# Detailed balance between inverse inelastic processes

## What I want to show

A channel $a$ stands for two fragments with reduced mass $\mu_a$, each in a definite internal energy level. The internal energies add up to $\varepsilon_a$, and $g_a$ is the number of internal states of the pair. For two fragments with angular momenta $j_1$ and $j_2$ this number is $g_a=(2j_1+1)(2j_2+1)$. A second channel $b$ may differ from $a$ in the internal levels (an inelastic process) or also in the way the particles are grouped into fragments (a rearrangement).

I write $\sigma_{a\to b}$ for the integrated cross section, averaged over the $g_a$ initial internal states and summed over the $g_b$ final ones. The wave number of relative motion is $k_a=p_a/\hbar$. The two results to derive are

$$g_a k_a^2\,\sigma_{a\to b}=g_b k_b^2\,\sigma_{b\to a}\quad\text{at equal total energy},$$

$$\frac{K_{a\to b}}{K_{b\to a}}=\frac{g_b}{g_a}\left(\frac{\mu_b}{\mu_a}\right)^{3/2}e^{-(\varepsilon_b-\varepsilon_a)/k_BT},$$

where $K$ is the thermal rate coefficient: the number of events per volume and time is $K$ times the product of the two reactant densities.

## Premises

1. The motion is nonrelativistic, with spin-dependent forces allowed. There is no external field, and the Hamiltonian $H$ is invariant under rotations and under time reversal $\Theta$. I work in the centre-of-mass frame.
2. In each channel the two fragments are distinguishable, and at most one of them is charged. Their interaction falls off fast enough for the limits in Step 1 to exist and for the integrated cross sections with $a\neq b$ to be finite.
3. Each internal level is a complete angular momentum multiplet. The initial magnetic substates are equally populated, and the final ones are not resolved.
4. For the rate coefficients, all fragments have Maxwell velocity distributions at one temperature $T$, and both rate coefficients are finite and nonzero.

## Step 1: the scattering operator under time reversal

The free motion in channel $a$ is governed by

$$h_a=\frac{\mathbf p^2}{2\mu_a}+\varepsilon_a .$$

Let $J_a$ be the map that takes a state of relative motion and internal labels to the corresponding state of all particles, by attaching the internal wave functions of the fragments and antisymmetrising in the electrons. The Møller operators are

$$\Omega_a^{\pm}=\lim_{t\to\mp\infty}e^{iHt/\hbar}J_a\,e^{-ih_at/\hbar},$$

and the scattering operator from $a$ to $b$ is

$$S_{ba}=(\Omega_b^-)^\dagger\,\Omega_a^+ .$$

Let $\Theta_a$ be time reversal on the channel space. Attaching time-reversed internal states gives the time-reversed total state, so $\Theta J_a=J_a\Theta_a$. Both $H$ and $h_a$ are invariant, but $\Theta$ is antiunitary and turns $i$ into $-i$. Hence

$$\Theta\, e^{iHt/\hbar}J_a e^{-ih_at/\hbar}\,\Theta_a^{-1}=e^{-iHt/\hbar}J_a e^{ih_at/\hbar}.$$

The right-hand side is the original expression at time $-t$. The two limits therefore change places:

$$\Theta\,\Omega_a^{\pm}\,\Theta_a^{-1}=\Omega_a^{\mp}.$$

I insert $\Theta^{-1}\Theta=1$ between the two factors of $S_{ba}$ and obtain

$$\Theta_bS_{ba}\Theta_a^{-1}=(\Omega_b^+)^\dagger\,\Omega_a^-=\left[(\Omega_a^-)^\dagger\,\Omega_b^+\right]^\dagger=S_{ab}^\dagger .$$

For matrix elements I use the defining property of an antiunitary operator, $\langle\Theta x|\Theta y\rangle=\langle y|x\rangle$. With $\phi_a$ and $\phi_b$ states of the two channels,

$$\langle\phi_b|S_{ba}\phi_a\rangle=\langle\Theta_bS_{ba}\phi_a|\Theta_b\phi_b\rangle=\langle S_{ab}^\dagger\Theta_a\phi_a|\Theta_b\phi_b\rangle=\langle\Theta_a\phi_a|S_{ab}|\Theta_b\phi_b\rangle .$$

This is the symmetry of $S$ in the form I need. The inverse process starts from the time-reversed final state and ends in the time-reversed initial state.

## Step 2: reciprocity of the amplitudes

I take momentum states with $\langle\mathbf p'|\mathbf p\rangle=\delta^3(\mathbf p'-\mathbf p)$ and write $m=(m_1,m_2)$ for the magnetic quantum numbers of the pair. Shifting $t$ in the definition of $\Omega_a^\pm$ by a constant $s$ gives

$$e^{iHs/\hbar}\,\Omega_a^\pm=\Omega_a^\pm\,e^{ih_as/\hbar}.$$

It follows that $h_bS_{ba}=S_{ba}h_a$, so $S_{ba}$ connects states of equal total energy. For $a\neq b$ I can then define an on-shell amplitude $t$ through

$$\langle\mathbf p',m',b|S_{ba}|\mathbf p,m,a\rangle=-2\pi i\,\delta(E'-E)\,t_{bm',am}(\mathbf p',\mathbf p),$$

with $E=p^2/2\mu_a+\varepsilon_a$ and $E'=p'^2/2\mu_b+\varepsilon_b$.

Time reversal flips momenta and angular momenta. Up to a phase factor, $\Theta_a|\mathbf p,m,a\rangle$ is $|-\mathbf p,\bar m,a\rangle$ with $\bar m=(-m_1,-m_2)$. The phase drops out of the squared modulus, and Step 1 gives

$$|t_{bm',am}(\mathbf p',\mathbf p)|^2=|t_{a\bar m,b\bar m'}(-\mathbf p,-\mathbf p')|^2 .$$

## Step 3: from amplitude to cross section

The squared matrix element contains $[\delta(E'-E)]^2$. For a long interaction time $\tau$,

$$\delta(E)=\frac1{2\pi\hbar}\int_{-\tau/2}^{\tau/2}e^{iEt/\hbar}\,dt ,$$

and one of the two delta functions, taken at zero argument, equals $\tau/2\pi\hbar$. Dividing by $\tau$ leaves the transition rate per unit volume of final momentum space,

$$w=\frac{2\pi}{\hbar}\,\delta(E'-E)\,|t_{bm',am}(\mathbf p',\mathbf p)|^2 .$$

The final states in a solid angle $d\Omega'$ contribute

$$\int p'^2\,dp'\,\delta(E'-E)=\mu_bp_b,$$

because $dE'=p'dp'/\mu_b$. The incident plane wave has density $(2\pi\hbar)^{-3}$ and therefore flux $(2\pi\hbar)^{-3}p_a/\mu_a$. The differential cross section is the rate divided by the flux:

$$\frac{d\sigma_{am\to bm'}}{d\Omega'}=\frac{2\pi}{\hbar}\,\mu_bp_b\,\frac{(2\pi\hbar)^3\mu_a}{p_a}\,|t|^2=(2\pi)^4\hbar^2\mu_a\mu_b\,\frac{p_b}{p_a}\,|t_{bm',am}(\mathbf p',\mathbf p)|^2 .$$

Multiplication by $p_a^2$ turns the prefactor into $(2\pi)^4\hbar^2\mu_a\mu_b\,p_ap_b$, which is unchanged when $a$ and $b$ are exchanged.

## Step 4: sums over substates and directions

The averaged cross section is

$$\sigma_{a\to b}=\frac1{g_a}\sum_{m,m'}\int d\Omega'\,\frac{d\sigma_{am\to bm'}}{d\Omega'} .$$

The sums run over complete multiplets and $H$ is rotationally invariant, so this quantity does not depend on the incident direction. I may average it over that direction as well:

$$g_ap_a^2\,\sigma_{a\to b}=\frac{(2\pi)^4\hbar^2\mu_a\mu_bp_ap_b}{4\pi}\sum_{m,m'}\int d\Omega\int d\Omega'\,|t_{bm',am}(\mathbf p',\mathbf p)|^2 .$$

Now I replace the integrand by its reciprocal from Step 2. The map $m\to\bar m$ permutes the substates of a multiplet, and reversing a direction leaves the solid-angle measure unchanged. Relabelling the summation and integration variables gives

$$\sum_{m,m'}\int d\Omega\int d\Omega'\,|t_{bm',am}(\mathbf p',\mathbf p)|^2=\sum_{m,m'}\int d\Omega\int d\Omega'\,|t_{am,bm'}(\mathbf p,\mathbf p')|^2 .$$

The right-hand side is the sum that belongs to $b\to a$. With $p=\hbar k$ this proves

$$\boxed{\,g_ak_a^2\,\sigma_{a\to b}(E)=g_bk_b^2\,\sigma_{b\to a}(E)\,}$$

Both cross sections are taken at the same total energy $E$. The kinetic energies $E-\varepsilon_a$ and $E-\varepsilon_b$ differ by the internal energy difference. Since $\hbar^2k_a^2=2\mu_a(E-\varepsilon_a)$, an equivalent form is

$$g_a\mu_a(E-\varepsilon_a)\,\sigma_{a\to b}(E)=g_b\mu_b(E-\varepsilon_b)\,\sigma_{b\to a}(E).$$

## Step 5: the Maxwell average

If both fragments have Maxwell distributions at temperature $T$, their relative velocity has one too, with the reduced mass in place of the mass. The rate coefficient is the mean of $v\sigma$:

$$K_{a\to b}=4\pi\left(\frac{\mu_a}{2\pi k_BT}\right)^{3/2}\int_0^\infty v^3\,\sigma_{a\to b}\,e^{-\mu_av^2/2k_BT}\,dv .$$

With the kinetic energy $\epsilon=\mu_av^2/2$ I have $v^3dv=2\epsilon\,d\epsilon/\mu_a^2$, and the prefactors combine to

$$K_{a\to b}=\sqrt{\frac{8}{\pi\mu_a}}\,(k_BT)^{-3/2}\int_0^\infty\epsilon\,\sigma_{a\to b}\,e^{-\epsilon/k_BT}\,d\epsilon .$$

Next I use the total energy $E=\epsilon+\varepsilon_a$ as the variable. The process needs both channels open, so the integral starts at $E_0=\max(\varepsilon_a,\varepsilon_b)$, whichever channel has the higher internal energy. Multiplying by $g_a\mu_a^{3/2}e^{-\varepsilon_a/k_BT}$ gives

$$g_a\mu_a^{3/2}e^{-\varepsilon_a/k_BT}K_{a\to b}=\sqrt{\frac8\pi}\,(k_BT)^{-3/2}\int_{E_0}^\infty g_a\mu_a(E-\varepsilon_a)\,\sigma_{a\to b}(E)\,e^{-E/k_BT}\,dE .$$

By Step 4 the integrand keeps its value when $a$ and $b$ are exchanged, and so does the lower limit. The left-hand side must then have the same symmetry:

$$g_a\mu_a^{3/2}e^{-\varepsilon_a/k_BT}K_{a\to b}=g_b\mu_b^{3/2}e^{-\varepsilon_b/k_BT}K_{b\to a}.$$

Division yields

$$\boxed{\,\frac{K_{a\to b}}{K_{b\to a}}=\frac{g_b}{g_a}\left(\frac{\mu_b}{\mu_a}\right)^{3/2}e^{-(\varepsilon_b-\varepsilon_a)/k_BT}\,}$$

For an inelastic process without rearrangement $\mu_a=\mu_b$, and the mass factor is 1. In a rearrangement, one power of $\mu_b/\mu_a$ comes from the ratio $k_b^2/k_a^2$, and the remaining half power comes from the mean speeds.

## Illustration: a fine-structure transition of C⁺ in collisions with H

I consider C⁺ ions and H atoms in a process plasma, both with Maxwell distributions at 300 K. The fine-structure transition has the given wavelength 158 µm. I model the ion by two levels with assumed angular momenta $j=1/2$ for the lower level $l$ and $j=3/2$ for the upper level $u$. The assumed degeneracies $2j+1$ are thus $g_l=$ 2 and $g_u=$ 4. The H atom stays in one internal level, whose degeneracy multiplies both sides and cancels.

The level splitting is the photon energy,

$$\Delta=\frac{hc}{\lambda},$$

which is 7.85 meV, or 91.1 K after division by $k_B$. At the chosen temperature $\Delta/k_BT$ is 0.304, and the ratio of excitation to de-excitation is

$$\frac{K_{l\to u}}{K_{u\to l}}=\frac{g_u}{g_l}\,e^{-\Delta/k_BT},$$

with the value 1.48. Excitation has the larger rate coefficient here, because the degeneracy factor 2 outweighs the Boltzmann factor. The two coefficients are equal at $T^*=\Delta/(k_B\ln 2)$, which is 131 K in this model.

The ratio of excitation to de-excitation rises with temperature, crosses 1 at $T^*$ and then approaches the degeneracy ratio $g_u/g_l$ from below. The plot shows $K_{l\to u}/K_{u\to l}$ against $T$ for the fixed splitting $\Delta/k_B=$ 91.1 K and the degeneracies $g_l=$ 2 and $g_u=$ 4.

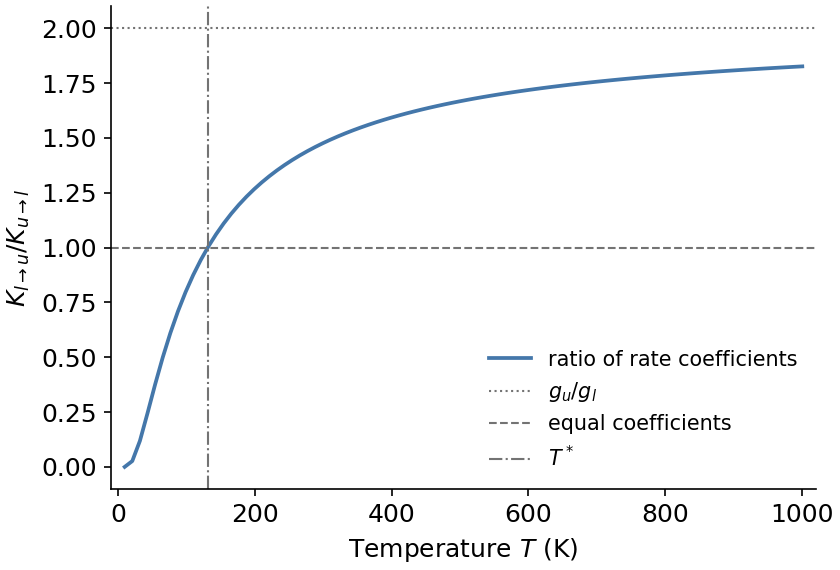

To follow the cross sections as well, I assume a de-excitation cross section $\sigma_{u\to l}=\kappa/v_u$, where $v_u$ is the relative speed in the upper channel and $\kappa$ has the assumed value 10⁻⁹ cm³/s. Then $v_u\sigma_{u\to l}$ is constant, and $K_{u\to l}=\kappa$. With $E_u$ the kinetic energy in the upper channel, detailed balance fixes the excitation cross section:

$$\sigma_{l\to u}=\frac{g_u}{g_l}\,\frac{E_u}{E_u+\Delta}\,\frac{\kappa}{v_u}.$$

For the masses 12 amu and 1.008 amu the reduced mass is 0.930 amu. At $E_u=k_BT$ the relative speed in the upper channel is 2320 m/s. The cross sections at this common total energy are 0.432 nm² for de-excitation and 0.662 nm² for excitation.

I can now compute the excitation rate coefficient directly from its own cross section. With $x=E_u$ and $v_u=\sqrt{2x/\mu}$,

$$K_{l\to u}=\frac{g_u}{g_l}\,\kappa\,e^{-\Delta/k_BT}\,\frac{2}{\sqrt\pi}\,(k_BT)^{-3/2}\int_0^\infty\sqrt x\,e^{-x/k_BT}\,dx .$$

The integral equals $\frac{\sqrt\pi}{2}(k_BT)^{3/2}$, so $K_{l\to u}=(g_u/g_l)\,\kappa\,e^{-\Delta/k_BT}$, in agreement with the general ratio. Its value in the model is 1.48 × 10⁻⁹ cm³/s.

If these collisions are the sole process that changes the level populations, the steady state obeys $n_lK_{l\to u}=n_uK_{u\to l}$. The density of H and the constant $\kappa$ both cancel, and the populations take the Boltzmann ratio

$$\frac{n_u}{n_l}=\frac{g_u}{g_l}\,e^{-\Delta/k_BT}.$$

The fraction of model ions in the upper level is then 0.596.